# Stationarity conditions of high-spin ROHF by orbital rotation

## 1. Premises

In restricted open-shell Hartree–Fock (ROHF) theory, the energy of a determinant is made stationary while both spins share one set of spatial orbitals. The derivation rests on three premises.

**P1 (orbitals).** A fixed, finite one-electron space is spanned by real orthonormal orbitals $\phi_p$, with general indices $p,q,r,s$. All variations keep the orbitals real, orthonormal and inside this space.

**P2 (Hamiltonian).** The nuclei are fixed, their constant repulsion is dropped, and the Hamiltonian does not act on spin. Let $\hat d^\dagger_{p\sigma}$ create an electron of spin $\sigma\in\{\alpha,\beta\}$ in $\phi_p$. Then

$$
\hat H=\sum_{pq}h_{pq}\hat E_{pq}+\frac12\sum_{pqrs}(pq|rs)\sum_{\sigma\tau}\hat d^\dagger_{p\sigma}\hat d^\dagger_{r\tau}\hat d_{s\tau}\hat d_{q\sigma},
\qquad
\hat E_{pq}=\sum_\sigma \hat d^\dagger_{p\sigma}\hat d_{q\sigma}. \tag{1}
$$

The one-electron matrix $h$ is real and symmetric. The integral $(pq|rs)$ is the repulsion between the distributions $\phi_p\phi_q$ and $\phi_r\phi_s$, so that $(pq|rs)=(qp|rs)=(rs|pq)$.

**P3 (state).** The state $|\Phi\rangle$ is one normalised determinant in which every unpaired electron has spin $\alpha$. The orbitals form three shells, numbered in the order closed, open, virtual, with these occupations $n_p^\sigma$:

| Shell | Index | Number of orbitals | $n^\alpha_p$ | $n^\beta_p$ |
|---|---|---|---|---|
| closed (c) | $i$ | $N_c$ | 1 | 1 |
| open (o) | $t$ | $N_o$ | 1 | 0 |
| virtual (v) | $a$ | $N_v$ | 0 | 0 |

The symbol $n^\sigma$ denotes the diagonal matrix of these occupations. For any matrix $A$, the block with closed rows and open columns is written $A_{co}$, and likewise for the other pairs of shells. Spin is measured in units of $\hbar$.

> **Predict.** Is $|\Phi\rangle$ an eigenfunction of $\hat S^2$? Try to raise its spin projection.

The raising operator $\hat S_+=\sum_r\hat d^\dagger_{r\alpha}\hat d_{r\beta}$ turns a $\beta$ electron into an $\alpha$ electron in the same orbital. Each $\beta$ electron sits in a closed orbital whose $\alpha$ place is taken, so $\hat S_+|\Phi\rangle=0$. The identity $\hat S^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1)$ then shows that $|\Phi\rangle$ has $S=M_S=N_o/2$, whatever the shapes of the orbitals.

## 2. The energy as a function of the density matrices

Keep the $\phi_p$ as a reference basis and build the determinant from new orbitals

$$
\phi'_q=\sum_p\phi_pU_{pq},\qquad U^{\mathsf T}U=1.
$$

In the reference basis its spin density matrices are

$$
D^\sigma_{pq}=\langle\hat d^\dagger_{p\sigma}\hat d_{q\sigma}\rangle=(Un^\sigma U^{\mathsf T})_{pq},\qquad D=D^\alpha+D^\beta. \tag{2}
$$

> **Predict.** In how many ways can the two creators in Eq. (1) refill the places emptied by the two annihilators?

There are two ways. The direct pairing has $p=q$ and $r=s$. The crossed pairing has $p=s$ and $r=q$; it requires equal spins and carries a minus sign from anticommutation. For $U=1$ the expectation value of the four operators is therefore $n_p^\sigma n_r^\tau(\delta_{pq}\delta_{rs}-\delta_{\sigma\tau}\delta_{ps}\delta_{rq})$. Each operator transforms linearly with $U$, so for general $U$

$$
\langle\hat d^\dagger_{p\sigma}\hat d^\dagger_{r\tau}\hat d_{s\tau}\hat d_{q\sigma}\rangle
=D^\sigma_{pq}D^\tau_{rs}-\delta_{\sigma\tau}D^\sigma_{ps}D^\sigma_{rq}.
$$

Define the Coulomb and exchange matrices of a symmetric matrix $A$ by

$$
J[A]_{pq}=\sum_{rs}(pq|rs)A_{rs},\qquad K[A]_{pq}=\sum_{rs}(ps|rq)A_{rs}.
$$

Both are symmetric and linear in $A$. Inserting the expectation values into Eq. (1) gives

$$
E=\operatorname{tr}(hD)+\frac12\operatorname{tr}\big(D\,J[D]\big)-\frac12\sum_\sigma\operatorname{tr}\big(D^\sigma K[D^\sigma]\big). \tag{3}
$$

The energy thus depends on the orbitals through $D^\alpha$ and $D^\beta$.

## 3. Two Fock matrices

> **Predict.** Change each $D^\sigma$ by a small symmetric matrix $\delta D^\sigma$. What happens to the factors $\tfrac12$ in Eq. (3)?

Each quadratic term yields two first-order terms, one from each density factor. The symmetry $(pq|rs)=(rs|pq)$ gives, for symmetric $A$ and $B$,

$$
\operatorname{tr}(A\,J[B])=\operatorname{tr}(B\,J[A]),\qquad \operatorname{tr}(A\,K[B])=\operatorname{tr}(B\,K[A]).
$$

The two terms are therefore equal, and their sum cancels the factor $\tfrac12$. To first order,

$$
\delta E=\sum_\sigma\operatorname{tr}(F^\sigma\,\delta D^\sigma),\qquad F^\sigma=h+J[D]-K[D^\sigma]. \tag{4}
$$

This defines the symmetric Fock matrices $F^\alpha$ and $F^\beta$. At $U=1$ their elements are

$$
F^\beta_{pq}=h_{pq}+\sum_i\big[2(pq|ii)-(pi|iq)\big]+\sum_t(pq|tt),
$$

$$
F^\alpha_{pq}=h_{pq}+\sum_i\big[2(pq|ii)-(pi|iq)\big]+\sum_t\big[(pq|tt)-(pt|tq)\big].
$$

> **Predict.** Which terms survive in $F^\alpha-F^\beta$, and with which sign?

The one-electron term, the Coulomb terms and the closed-shell exchange are common to both matrices. The open-shell exchange appears in $F^\alpha$ with a minus sign and is absent from $F^\beta$. Hence

$$
F^\alpha-F^\beta=-K^{\mathrm{open}},\qquad K^{\mathrm{open}}_{pq}=\sum_t(pt|tq). \tag{5}
$$

Equation (5) holds for any orbitals, stationary or not.

## 4. Orbital rotations

The changes $\delta D^\sigma$ are not free, because by Eq. (2) both come from one orthogonal matrix $U$. Differentiating $U^{\mathsf T}U=1$ along a smooth path through $U=1$ shows that the derivative of $U$ there is antisymmetric. Conversely, the exponential of a real antisymmetric matrix is orthogonal. Every allowed first-order change is therefore reached by

$$
U=e^{\kappa},\qquad \kappa^{\mathsf T}=-\kappa.
$$

The elements $\kappa_{pq}$ with $p>q$ are independent parameters that obey no further constraint. A single nonzero parameter $\kappa_{pq}=x$ produces the plane rotation

$$
\phi'_q=\phi_q\cos x+\phi_p\sin x,\qquad \phi'_p=\phi_p\cos x-\phi_q\sin x, \tag{6}
$$

which fixes the sign convention for the angles.

> **Predict.** Expand Eq. (2) to first order in $\kappa$. Which rotations leave both density matrices unchanged?

Since $U^{\mathsf T}=e^{-\kappa}$,

$$
D^\sigma=e^\kappa n^\sigma e^{-\kappa}=n^\sigma+[\kappa,n^\sigma]+O(\kappa^2).
$$

Because $n^\sigma$ is diagonal, the first-order change has the elements

$$
\delta D^\sigma_{pq}=\kappa_{pq}\,(n_q^\sigma-n_p^\sigma). \tag{7}
$$

Two orbitals of the same shell have equal occupations for both spins. A matrix $\kappa$ that acts within the shells therefore commutes with $n^\alpha$ and $n^\beta$, and it leaves the densities and the energy unchanged to all orders. These rotations are redundant. The remaining **intershell** rotations have $N_cN_o+N_oN_v+N_cN_v$ parameters.

## 5. The gradient and the stationarity conditions

Insert Eq. (7) into Eq. (4):

$$
\delta E=\sum_\sigma\sum_{pq}F^\sigma_{qp}\,\kappa_{pq}\,(n_q^\sigma-n_p^\sigma).
$$

When $p$ and $q$ are interchanged, $\kappa_{pq}$ and the occupation difference both change sign, while the Fock element stays the same. The terms $(p,q)$ and $(q,p)$ are thus equal, and the diagonal terms vanish. This leaves

$$
\delta E=2\sum_{p>q}\kappa_{pq}\sum_\sigma(n_q^\sigma-n_p^\sigma)F^\sigma_{pq}. \tag{8}
$$

> **Predict.** Use the occupations of P3 to evaluate Eq. (8) for the three pairs of shells. Which Fock matrix governs the closed–open rotation?

**Closed–open** ($q=i$, $p=t$). Both orbitals hold an $\alpha$ electron, so the $\alpha$ difference is 0. The $\beta$ difference is 1, and $F^\beta$ governs the rotation.

**Open–virtual** ($q=t$, $p=a$). Neither orbital holds a $\beta$ electron, so the $\beta$ difference is 0. The $\alpha$ difference is 1, and $F^\alpha$ governs the rotation.

**Closed–virtual** ($q=i$, $p=a$). Both differences are 1, and the two Fock matrices enter with equal weight.

The gradient at $\kappa=0$ is therefore

$$
\frac{\partial E}{\partial\kappa_{ti}}=2F^\beta_{ti},\qquad
\frac{\partial E}{\partial\kappa_{at}}=2F^\alpha_{at},\qquad
\frac{\partial E}{\partial\kappa_{ai}}=2\big(F^\alpha_{ai}+F^\beta_{ai}\big). \tag{9}
$$

If all these derivatives vanish, Eq. (8) gives $\delta E=0$ for every $\kappa$. If one of them does not vanish, the plane rotation (6) of that pair changes the energy at first order. The Fock matrices are symmetric, so a block vanishes together with its transpose. Under P1–P3 the energy is thus stationary **if and only if**

$$
\boxed{F^\beta_{co}=0,\qquad F^\alpha_{ov}=0,\qquad (F^\alpha+F^\beta)_{cv}=0.} \tag{10}
$$

There is one equation for each intershell parameter. A rotation within the shells multiplies each block on the left and right by orthogonal matrices, so it preserves Eq. (10). For $N_o=0$, Eq. (5) gives $F^\alpha=F^\beta$, and Eq. (10) reduces to the vanishing of the closed–virtual block of this single Fock matrix.

> **Predict.** Do $F^\alpha_{cv}$ and $F^\beta_{cv}$ vanish separately at a stationary point?

Their sum is zero by Eq. (10), and their difference is $-K^{\mathrm{open}}_{cv}$ by Eq. (5). The same two equations fix the other intershell blocks:

$$
F^\alpha_{cv}=-\tfrac12K^{\mathrm{open}}_{cv},\qquad
F^\beta_{cv}=\tfrac12K^{\mathrm{open}}_{cv},\qquad
F^\alpha_{co}=-K^{\mathrm{open}}_{co},\qquad
F^\beta_{ov}=K^{\mathrm{open}}_{ov}. \tag{11}
$$

The two closed–virtual blocks therefore vanish separately if and only if $K^{\mathrm{open}}_{cv}=0$. Otherwise the $\alpha$ and $\beta$ contributions to the closed–virtual gradient are nonzero and cancel each other.

## 6. The same conditions as Brillouin conditions

To express the rotation as an operator on many-electron states, define

$$
\hat\kappa=\sum_{pq}\kappa_{pq}\hat E_{pq}=\sum_{p>q}\kappa_{pq}\big(\hat E_{pq}-\hat E_{qp}\big).
$$

Since $\hat E_{pq}^\dagger=\hat E_{qp}$, this operator is anti-Hermitian. The anticommutation relations give $[\hat\kappa,\hat d^\dagger_{q\sigma}]=\sum_p\hat d^\dagger_{p\sigma}\kappa_{pq}$. Summing the series of nested commutators then yields

$$
e^{\hat\kappa}\,\hat d^\dagger_{q\sigma}\,e^{-\hat\kappa}=\sum_p\hat d^\dagger_{p\sigma}\,(e^\kappa)_{pq}.
$$

The right side creates an electron in $\phi'_q$. As $e^{\hat\kappa}$ leaves the vacuum unchanged, the rotated determinant is $e^{\hat\kappa}|\Phi\rangle$. Its energy is

$$
E(\kappa)=\langle\Phi|e^{-\hat\kappa}\hat He^{\hat\kappa}|\Phi\rangle
=E(0)+\langle\Phi|[\hat H,\hat\kappa]|\Phi\rangle+O(\kappa^2).
$$

All matrix elements are real, so $\langle\Phi|\hat\kappa\hat H|\Phi\rangle=-\langle\Phi|\hat H\hat\kappa|\Phi\rangle$. The first-order term is thus $2\langle\Phi|\hat H\hat\kappa|\Phi\rangle$.

> **Predict.** For an intershell pair with $p>q$, one of $\hat E_{pq}$ and $\hat E_{qp}$ annihilates $|\Phi\rangle$. Which one?

The operator $\hat E_{qp}$ moves an electron from $p$ to $q$. The ordering of the shells gives $n_q^\sigma\ge n_p^\sigma$, so for each spin either $p$ is empty or $q$ is already filled. Hence $\hat E_{qp}|\Phi\rangle=0$, and

$$
\frac{\partial E}{\partial\kappa_{pq}}=2\langle\Phi|\hat H\hat E_{pq}|\Phi\rangle. \tag{12}
$$

The surviving operators generate three kinds of normalised single excitation:

$$
|\Phi_i^t\rangle=\hat E_{ti}|\Phi\rangle=\hat d^\dagger_{t\beta}\hat d_{i\beta}|\Phi\rangle,\qquad
|\Phi_t^a\rangle=\hat E_{at}|\Phi\rangle=\hat d^\dagger_{a\alpha}\hat d_{t\alpha}|\Phi\rangle,
$$

$$
|\Phi_i^a\rangle=\frac{1}{\sqrt2}\hat E_{ai}|\Phi\rangle=\frac{1}{\sqrt2}\big(\hat d^\dagger_{a\alpha}\hat d_{i\alpha}+\hat d^\dagger_{a\beta}\hat d_{i\beta}\big)|\Phi\rangle.
$$

The last state contains two orthonormal determinants, which accounts for the factor $1/\sqrt2$. Comparing Eq. (12) with Eq. (9) gives

$$
\langle\Phi|\hat H|\Phi_i^t\rangle=F^\beta_{ti},\qquad
\langle\Phi|\hat H|\Phi_t^a\rangle=F^\alpha_{at},\qquad
\langle\Phi|\hat H|\Phi_i^a\rangle=\frac{F^\alpha_{ai}+F^\beta_{ai}}{\sqrt2}. \tag{13}
$$

> **Predict.** Do these excited states have the same spin as $|\Phi\rangle$? Commute each spin part of $\hat E_{pq}$ with $\hat S_+$.

The two commutators are

$$
[\hat d^\dagger_{p\alpha}\hat d_{q\alpha},\hat S_+]=\hat d^\dagger_{p\alpha}\hat d_{q\beta},\qquad
[\hat d^\dagger_{p\beta}\hat d_{q\beta},\hat S_+]=-\hat d^\dagger_{p\alpha}\hat d_{q\beta}.
$$

They cancel, so every $\hat E_{pq}$ commutes with $\hat S_+$, and taking adjoints gives the same for $\hat S_-$. It also commutes with $\hat S_z$, because it conserves the number of electrons of each spin. The three kinds of state therefore have $S=M_S=N_o/2$: they are spin-adapted.

By Eq. (13), the conditions (10) hold if and only if $\hat H$ has no matrix element between $|\Phi\rangle$ and any spin-adapted single generated by an intershell $\hat E_{pq}$. These are the **Brillouin conditions** of ROHF.

## 7. A doublet that the conditions leave coupled

Take one open orbital $t$, so that $|\Phi\rangle$ is a doublet. Moving an electron from $i$ to $a$ leaves $i$, $t$ and $a$ singly occupied. For $M_S=\tfrac12$ there are three orthonormal determinants with this occupation:

$$
|\Phi_\alpha\rangle=\hat d^\dagger_{a\alpha}\hat d_{i\alpha}|\Phi\rangle,\qquad
|\Phi_\beta\rangle=\hat d^\dagger_{a\beta}\hat d_{i\beta}|\Phi\rangle,\qquad
|\Phi_\times\rangle=\hat d^\dagger_{a\alpha}\hat d_{t\alpha}\hat d^\dagger_{t\beta}\hat d_{i\beta}|\Phi\rangle.
$$

> **Predict.** Does Eq. (10) decouple $|\Phi\rangle$ from every doublet built from these determinants?

Applying two generators in succession gives $\hat E_{at}\hat E_{ti}|\Phi\rangle=|\Phi_\times\rangle+|\Phi_\beta\rangle$. The combination

$$
|\Psi\rangle=\frac{2\hat E_{at}\hat E_{ti}-\hat E_{ai}}{\sqrt6}|\Phi\rangle
=\frac{2|\Phi_\times\rangle+|\Phi_\beta\rangle-|\Phi_\alpha\rangle}{\sqrt6}
$$

is normalised and orthogonal to $|\Phi_i^a\rangle$. It is a doublet because the generators commute with the spin operators. For orthonormal orbitals, the Slater–Condon rules give $\langle\Phi|\hat H|\Phi_\sigma\rangle=F^\sigma_{ai}$ and $\langle\Phi|\hat H|\Phi_\times\rangle=(at|ti)=K^{\mathrm{open}}_{ai}$. With Eq. (5),

$$
\langle\Phi|\hat H|\Psi\rangle=\frac{2K^{\mathrm{open}}_{ai}+F^\beta_{ai}-F^\alpha_{ai}}{\sqrt6}=\sqrt{\tfrac32}\;K^{\mathrm{open}}_{ai}. \tag{14}
$$

This second doublet remains coupled to a stationary $|\Phi\rangle$ whenever $K^{\mathrm{open}}_{ai}\neq0$.

## 8. One matrix for all three conditions

Let $P_c=D^\beta$, $P_o=D^\alpha-D^\beta$ and $P_v=1-D^\alpha$ be the projectors on the three shells, and let $\bar F=\tfrac12(F^\alpha+F^\beta)$.

> **Predict.** What must be added to $\bar F$ so that its three intershell blocks vanish if and only if Eq. (10) holds?

Equation (5) gives $F^\beta=\bar F+\tfrac12K^{\mathrm{open}}$ and $F^\alpha=\bar F-\tfrac12K^{\mathrm{open}}$. Half the exchange matrix must therefore be added in the closed–open block and subtracted in the open–virtual block:

$$
R=\bar F+\tfrac12\Big[(P_c-P_v)K^{\mathrm{open}}P_o+P_oK^{\mathrm{open}}(P_c-P_v)\Big]. \tag{15}
$$

This symmetric matrix has $R_{co}=F^\beta_{co}$, $R_{ov}=F^\alpha_{ov}$ and $R_{cv}=\bar F_{cv}$. Equation (10) thus says that $R$ is block diagonal. The redundant rotations can then diagonalise each block without changing the energy. Stationary orbitals can therefore be chosen as eigenvectors of the matrix $R$ built from them, and any such self-consistent eigenvectors satisfy Eq. (10).

## 9. Numerical illustration: a three-orbital model of a radical

Assume a model radical whose three electrons occupy the space of three real orthonormal functions $\chi_1$, $\chi_2$ and $\chi_3$.

Each shell contains one orbital, labelled $c$, $o$ or $v$, so each block is a single number. In the basis $\chi_\mu$ the assumed one-electron matrix is

$$
h=\begin{pmatrix}
−14 & −5 & −2\\
−5 & −10 & 0\\
−2 & 0 & −12
\end{pmatrix}\ \text{eV}.
$$

The assumed repulsion integrals are $(\mu\mu|\mu\mu)=\gamma$ with $\gamma$ = 4 eV, and all others are set to zero. Every result below belongs to this model.

With these integrals, $J[A]$ and $K[A]$ both equal the diagonal matrix with elements $\gamma A_{\mu\mu}$. Writing $c_\mu$ and $o_\mu$ for the orbital coefficients, Eqs. (3)–(5) become

$$
E=\operatorname{tr}(hD)+\gamma\sum_\mu c_\mu^2\,(c_\mu^2+o_\mu^2),
$$

$$
F^\alpha=h+\gamma\operatorname{diag}(c_\mu^2),\qquad
K^{\mathrm{open}}=\gamma\operatorname{diag}(o_\mu^2),\qquad
F^\beta=F^\alpha+K^{\mathrm{open}}.
$$

Orbital signs are fixed by taking the coefficients $c_1$, $o_3$ and $v_2$ positive.

### The gradient at trial orbitals

Take the eigenvectors of $h$, in ascending order of eigenvalue, as $c$, $o$ and $v$. Their determinant has the energy -45.0296 eV.

The gradient can now be evaluated in three ways. The first uses the Fock matrices in Eq. (9). The second writes $\hat H$ as a $9\times9$ matrix in the determinants with two $\alpha$ electrons and one $\beta$ electron, and differentiates its expectation value along the rotation (6). The third uses that matrix in Eq. (12). The results, in eV per radian, agree:

| Rotation | Fock elements, Eq. (9) | Direct derivative | Brillouin element, Eq. (12) |
|---|---|---|---|
| closed–open | 0.9986 | 0.9986 | 0.9986 |
| open–virtual | -0.0856 | -0.0856 | -0.0856 |
| closed–virtual | -2.3929 | -2.3929 | -2.3929 |

The derivatives are nonzero, so the trial orbitals are not stationary.

### The stationary orbitals

Start from $M_0=h$ and iterate $M_{k+1}=\tfrac14M_k+\tfrac34R_k$. Here $R_k$ is Eq. (15) built from the eigenvectors of $M_k$, assigned to $c$, $o$ and $v$ in ascending order. At a fixed point $M=R$, so the orbitals satisfy Eq. (10). Ten updates give these coefficients:

| Orbital | $\chi_1$ | $\chi_2$ | $\chi_3$ |
|---|---|---|---|
| $c$ | 0.7920 | 0.5706 | 0.2171 |
| $o$ | -0.0689 | -0.2698 | 0.9605 |
| $v$ | -0.6066 | 0.7756 | 0.1744 |

The energy is -45.1184 eV, which lies 0.0888 eV below the trial value.

> **Predict.** These orbitals give $K^{\mathrm{open}}_{co}$ = 0.7235 eV, $K^{\mathrm{open}}_{ov}$ = 0.5578 eV and $K^{\mathrm{open}}_{cv}$ = 0.2594 eV. Use Eqs. (10) and (11) to find all six intershell Fock elements.

Direct evaluation of the two Fock matrices gives the following values in eV, where 0 stands for a magnitude below 1 μeV:

| Block | $F^\alpha$ | $F^\beta$ | Combination in Eq. (10) |
|---|---|---|---|
| closed–open | -0.7235 | 0 | $F^\beta_{co}=0$ |
| open–virtual | 0 | 0.5578 | $F^\alpha_{ov}=0$ |
| closed–virtual | -0.1297 | 0.1297 | $F^\alpha_{cv}+F^\beta_{cv}=0$ |

Neither Fock matrix is block diagonal, yet all three stationarity conditions hold. The closed–virtual elements are equal and opposite, each with half the magnitude of $K^{\mathrm{open}}_{cv}$, as Eq. (11) requires. The three singles of Eq. (13) are decoupled from the model's ROHF determinant, while the second doublet couples to it with the matrix element $\sqrt{3/2}\,K^{\mathrm{open}}_{cv}$ = 0.3177 eV.

Rotating both spins together is compared with rotating one spin alone in the plot of the energy against the closed–virtual angle $x$ of Eq. (6), starting from the stationary orbitals for $\gamma$ = 4 eV and keeping $o$ fixed. The $\alpha$ and $\beta$ curves cross $x=0$ with the opposite slopes $2F^\alpha_{cv}$ = -0.259 and $2F^\beta_{cv}$ = 0.259 eV per radian, so either spin alone could lower the energy, but only by giving up the shared orbitals. In the common rotation that ROHF allows, the slopes cancel and the energy has its minimum at $x=0$.

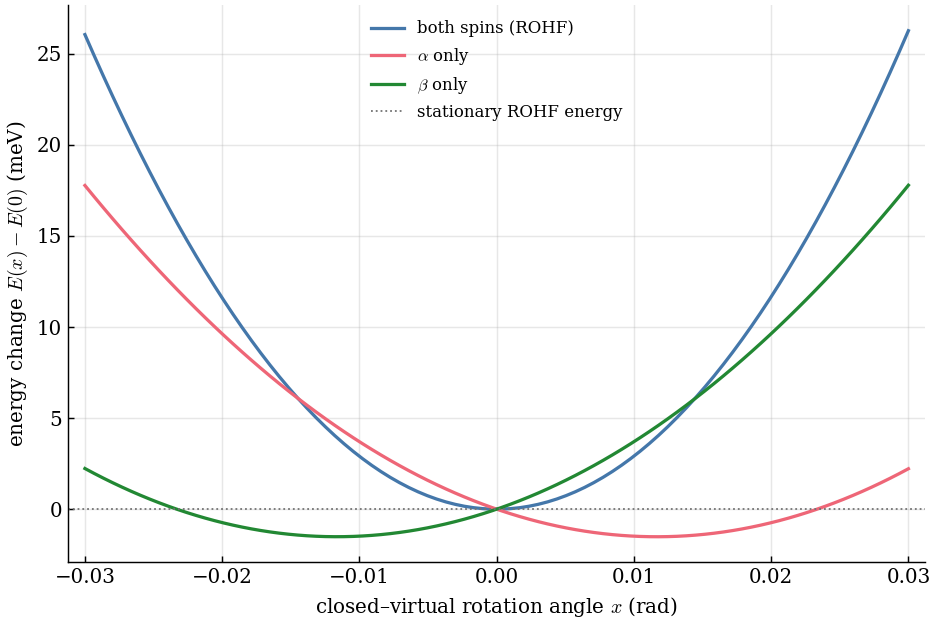

